\section*{Longitudinal and transverse relaxation times of a Debye dielectric}

A dielectric whose polarisation relaxes with time $\tau$ at constant field relaxes faster when the charge on its electrodes is held constant. Cover the text below each question marked \textbf{Predict} until you have an answer.

\subsection*{Setting and claim}

Take a model oxide film between the plates of a memory capacitor. It is linear, homogeneous, isotropic and free of conduction. Its relative permittivity is $\varepsilon_s$ at zero frequency and $\varepsilon_\infty$ far above the relaxation, with $\varepsilon_s>\varepsilon_\infty\ge 1$ and $\Delta=\varepsilon_s-\varepsilon_\infty$. Fields are quasi-static, $\nabla\times\mathbf E=0$. Oscillating quantities vary as $e^{i\omega t}$, and
\begin{equation}
\varepsilon=\varepsilon'-i\varepsilon'',\qquad \tan\delta=\frac{\varepsilon''}{\varepsilon'},\qquad M=\frac1\varepsilon=M'+iM''.
\end{equation}
The claim has two parts. First, with the longitudinal time
\begin{equation}
\tau_L=\tau\,\frac{\varepsilon_\infty}{\varepsilon_s},
\end{equation}
the quantities $\varepsilon''$, $\tan\delta$ and $M''$ peak at $\omega=1/\tau$, $1/\sqrt{\tau\tau_L}$ and $1/\tau_L$, and
\begin{equation}
(\tan\delta)_{\max}=\frac{\Delta}{2\sqrt{\varepsilon_s\varepsilon_\infty}} .
\end{equation}
Second, a sphere of the material in vacuum, and a spherical vacuum cavity in the material with a point dipole at its centre, relax with
\begin{equation}
\tau_{\rm sph}=\tau\,\frac{\varepsilon_\infty+2}{\varepsilon_s+2},\qquad
\tau_{\rm cav}=\tau\,\frac{2\varepsilon_\infty+1}{2\varepsilon_s+1}.
\end{equation}

\subsection*{Route 1: a rate equation in time}

Split the displacement into an instantaneous part and a relaxing polarisation $P_r$:
\begin{equation}
D=\varepsilon_0\varepsilon_\infty E+P_r,\qquad \tau\dot P_r=\varepsilon_0\Delta\,E-P_r .
\label{rate}
\end{equation}
At constant $E$, $P_r$ approaches its final value as $e^{-t/\tau}$.

\textbf{Predict:} the plates receive a charge density $\sigma$ at $t=0$ and are then isolated. Which quantity stays fixed, and what does the growing $P_r$ do to $E$?

Now $D=\sigma$ is fixed, and $E=(D-P_r)/(\varepsilon_0\varepsilon_\infty)$ falls as $P_r$ grows. Insert this in (\ref{rate}):
\begin{equation}
\tau\dot P_r=\frac{\Delta}{\varepsilon_\infty}D-\left(1+\frac{\Delta}{\varepsilon_\infty}\right)P_r
=\frac{\Delta}{\varepsilon_\infty}D-\frac{\varepsilon_s}{\varepsilon_\infty}P_r .
\label{constD}
\end{equation}
The decay rate is $\varepsilon_s/(\varepsilon_\infty\tau)=1/\tau_L$. The field therefore falls from $\sigma/(\varepsilon_0\varepsilon_\infty)$ to $\sigma/(\varepsilon_0\varepsilon_s)$ with time constant $\tau_L$.

The names follow from a polarisation wave with wave vector $\mathbf k$ and no free charge. Since $\mathbf k\cdot\mathbf D=0$, a longitudinal wave has $D=0$ and decays with $\tau_L$. Since $\mathbf k\times\mathbf E=0$, a transverse wave has $E=0$ and decays with $\tau$.

\textbf{Predict:} drive the film sinusoidally, first with given $E$, then with given $D$. Where is each loss peak?

With given $E$, (\ref{rate}) yields $P_r=\varepsilon_0\Delta E/(1+i\omega\tau)$. With given $D$, (\ref{constD}) yields $P_r=(\Delta/\varepsilon_s)D/(1+i\omega\tau_L)$. Hence
\begin{equation}
\varepsilon''=\Delta\,\frac{\omega\tau}{1+\omega^2\tau^2},\qquad
M''=\frac{\Delta}{\varepsilon_s\varepsilon_\infty}\,\frac{\omega\tau_L}{1+\omega^2\tau_L^2}.
\end{equation}
Because $x/(1+x^2)=1/(x+1/x)$ is largest at $x=1$, the peaks lie at $1/\tau$ and $1/\tau_L$.

For the loss angle, eliminate $P_r$ from (\ref{rate}):
\begin{equation}
D+\tau\dot D=\varepsilon_0\varepsilon_s\left(E+\tau_L\dot E\right).
\end{equation}
The phase by which $D$ lags $E$ is $\delta=\arctan\omega\tau-\arctan\omega\tau_L$, so
\begin{equation}
\tan\delta=\frac{\omega(\tau-\tau_L)}{1+\omega^2\tau\tau_L}
=\frac{\tau-\tau_L}{1/\omega+\omega\tau\tau_L}.
\end{equation}
The two terms of the last denominator have a fixed product, so their sum is least when they are equal, at $\omega=1/\sqrt{\tau\tau_L}$. The maximum is $(\tau-\tau_L)/(2\sqrt{\tau\tau_L})=\Delta/(2\sqrt{\varepsilon_s\varepsilon_\infty})$.

\textbf{Predict:} a sphere is placed in a uniform field $E_0$, switched on at $t=0$ and then held. Will its relaxation time lie nearer to $\tau$ than $\tau_L$ does?

A uniformly polarised sphere has the internal field $E=E_0-P/(3\varepsilon_0)$, where $P=\varepsilon_0(\varepsilon_\infty-1)E+P_r$. Solving for $E$ and using (\ref{rate}),
\begin{equation}
E=\frac{3E_0-P_r/\varepsilon_0}{\varepsilon_\infty+2},\qquad
\tau\dot P_r=\frac{3\varepsilon_0\Delta E_0}{\varepsilon_\infty+2}-\frac{\varepsilon_s+2}{\varepsilon_\infty+2}P_r .
\end{equation}
The rate is $1/\tau_{\rm sph}$. The answer is yes: $\tau_{\rm sph}=\tau[1-\Delta/(\varepsilon_s+2)]$ exceeds $\tau_L=\tau[1-\Delta/\varepsilon_s]$.

For the cavity, of radius $a$, switch on a central dipole $m$ at $t=0$ and hold it. Put $\mu=m/(4\pi\varepsilon_0)$. Inside, the potential is $\mu\cos\theta/r^2-\mathcal R\,r\cos\theta$, where $\mathcal R$ is the reaction field. Outside, try $\mathbf E=A(t)\mathbf g$ and $\mathbf P_r=p(t)\mathbf g$ with $\mathbf g=-\nabla(\cos\theta/r^2)$. This shape has neither divergence nor curl there, and (\ref{rate}) preserves it. Continuity of the potential and of normal $D$ at $r=a$ requires
\begin{equation}
\mu-\mathcal R a^3=A,\qquad \varepsilon_0(2\mu+\mathcal R a^3)=2(\varepsilon_0\varepsilon_\infty A+p).
\end{equation}
Adding $\varepsilon_0$ times the first to the second gives $(2\varepsilon_\infty+1)A=3\mu-2p/\varepsilon_0$, and (\ref{rate}) becomes
\begin{equation}
\tau\dot p=\frac{3\varepsilon_0\Delta\mu}{2\varepsilon_\infty+1}-\frac{2\varepsilon_s+1}{2\varepsilon_\infty+1}\,p .
\end{equation}
Thus $p$, $A$ and $\mathcal R$ all relax with $\tau_{\rm cav}$.

\subsection*{Route 2: poles of the response}

Start afresh from a step response. A unit field step at $t=0$ gives $D/\varepsilon_0=\psi(t)=\varepsilon_\infty+\Delta(1-e^{-t/\tau})$. By superposition, the Laplace transforms for a film at rest before $t=0$ obey $D(s)=\varepsilon_0\varepsilon(s)E(s)$ with
\begin{equation}
\varepsilon(s)=s\int_0^\infty\psi(t)e^{-st}\,dt=\varepsilon_\infty+\frac{\Delta}{1+s\tau}.
\label{eps}
\end{equation}
The transformed field equations are those of electrostatics, so each static solution holds with $\varepsilon$ replaced by $\varepsilon(s)$.

\textbf{Predict:} which property of a static solution fixes its relaxation time?

It is the value of $\varepsilon$ at which the solution diverges. For the film, $E(s)=D(s)/[\varepsilon_0\varepsilon(s)]$. For the sphere, let the inner field be $E_i$ and the outer potential $-E_0r\cos\theta+\beta a^3\cos\theta/r^2$, with $a$ the radius. Matching gives $E_i=E_0-\beta$ and $\varepsilon E_i=E_0+2\beta$. For the cavity, with the potential $A\cos\theta/r^2$ outside, matching gives $A+\mathcal Ra^3=\mu$ and $2\varepsilon A-\mathcal Ra^3=2\mu$. The solutions are
\begin{equation}
\frac{\beta}{E_0}=\frac{\varepsilon-1}{\varepsilon+2}=1-\frac{3}{\varepsilon+2},\qquad
\frac{\mathcal Ra^3}{\mu}=\frac{2(\varepsilon-1)}{2\varepsilon+1}=1-\frac{3/2}{\varepsilon+1/2}.
\end{equation}
All three responses contain $1/(\varepsilon+\kappa)$, with $\kappa=0$, $2$ and $1/2$ for film, sphere and cavity. From (\ref{eps}),
\begin{equation}
\frac{1}{\varepsilon(s)+\kappa}=\frac{1+s\tau}{(\varepsilon_s+\kappa)+s\tau(\varepsilon_\infty+\kappa)} .
\end{equation}
This has one pole, at $s=-1/\tau_\kappa$, where
\begin{equation}
\tau_\kappa=\tau\,\frac{\varepsilon_\infty+\kappa}{\varepsilon_s+\kappa}.
\end{equation}
A step of the source adds a pole at $s=0$, the final constant value, so the transient is $e^{-t/\tau_\kappa}$. The three values of $\kappa$ reproduce $\tau_L$, $\tau_{\rm sph}$ and $\tau_{\rm cav}$. At given $E$ the response is $\varepsilon(s)$ itself, with its pole at $-1/\tau$.

\textbf{Predict:} can one differentiation locate all three loss peaks?

Set $s=i\omega$ and $x=\omega\tau$ in (\ref{eps}), and use $M''=\varepsilon''/|\varepsilon|^2$:
\begin{equation}
\varepsilon''=\frac{\Delta x}{1+x^2},\qquad
\tan\delta=\frac{\Delta x}{\varepsilon_s+\varepsilon_\infty x^2},\qquad
M''=\frac{\Delta x}{\varepsilon_s^2+\varepsilon_\infty^2x^2}.
\end{equation}
Each has the form $\Delta x/(u^2+v^2x^2)$. Its derivative, $\Delta(u^2-v^2x^2)/(u^2+v^2x^2)^2$, changes from positive to negative at $x=u/v$, where the function equals $\Delta/(2uv)$. The peaks are at $x=1$, $\sqrt{\varepsilon_s/\varepsilon_\infty}$ and $\varepsilon_s/\varepsilon_\infty$, which are the three claimed frequencies. The middle one has height $\Delta/(2\sqrt{\varepsilon_s\varepsilon_\infty})$.

\subsection*{Numbers for the model film}

Assume $\varepsilon_s=$ 45, $\varepsilon_\infty=$ 5 and $\tau=$ 2~ns.

\textbf{Predict:} put the four relaxation times in order before reading on.

Since $\tau_\kappa=\tau[1-\Delta/(\varepsilon_s+\kappa)]$ grows with $\kappa$, the order is film at constant charge, cavity, sphere, film at constant field. The first three times are $\tau_L=$ 0.222~ns, $\tau_{\rm cav}=$ 0.242~ns and $\tau_{\rm sph}=$ 0.298~ns. The angular frequencies of the peaks in $\varepsilon''$, $\tan\delta$ and $M''$ are 0.500, 1.50 and 4.50~ns$^{-1}$, and $(\tan\delta)_{\max}=$ 1.33.

The peak of $\tan\delta$ lies midway between those of $\varepsilon''$ and $M''$ on a logarithmic frequency axis. The figure shows the three quantities against $\omega$, each divided by its own maximum, with $\varepsilon_s=$ 45, $\varepsilon_\infty=$ 5 and $\tau=$ 2~ns held fixed.

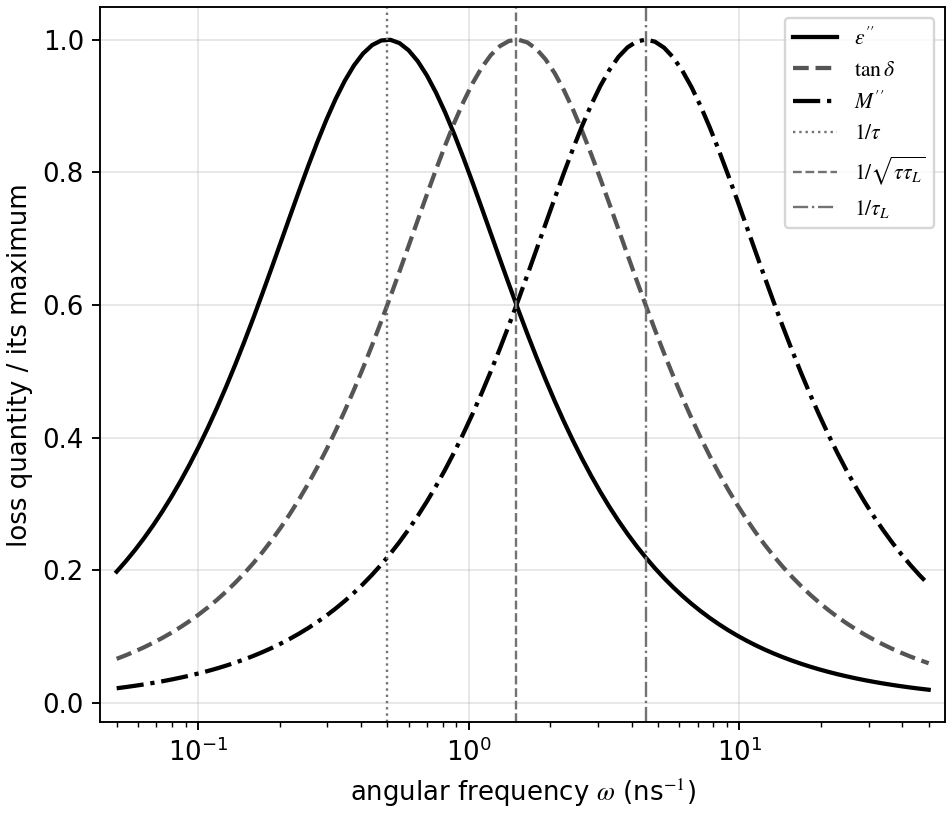

\subsection*{What each route assumes}

\textbf{Both routes} assume a linear, homogeneous, isotropic material with a local response, no conduction, quasi-static fields and $\varepsilon_s>\varepsilon_\infty\ge1$. The sphere and the cavity have sharp boundaries with vacuum, and the cavity's surroundings extend to infinity.

\textbf{Route 1} assumes an internal variable: a polarisation $P_r$ that obeys a first-order rate equation driven by the macroscopic field at the same point. The remaining polarisation follows the field at once. The step calculations for sphere and cavity start from $P_r=0$.

\textbf{Route 2} assumes no internal variable. It needs superposition, properties that do not change with time, a state of rest before the step, and an exponential step response at constant field. Replacing $\varepsilon$ by $\varepsilon(s)$ in the static solutions does not use the exponential form; the single pole at $-1/\tau_\kappa$ does.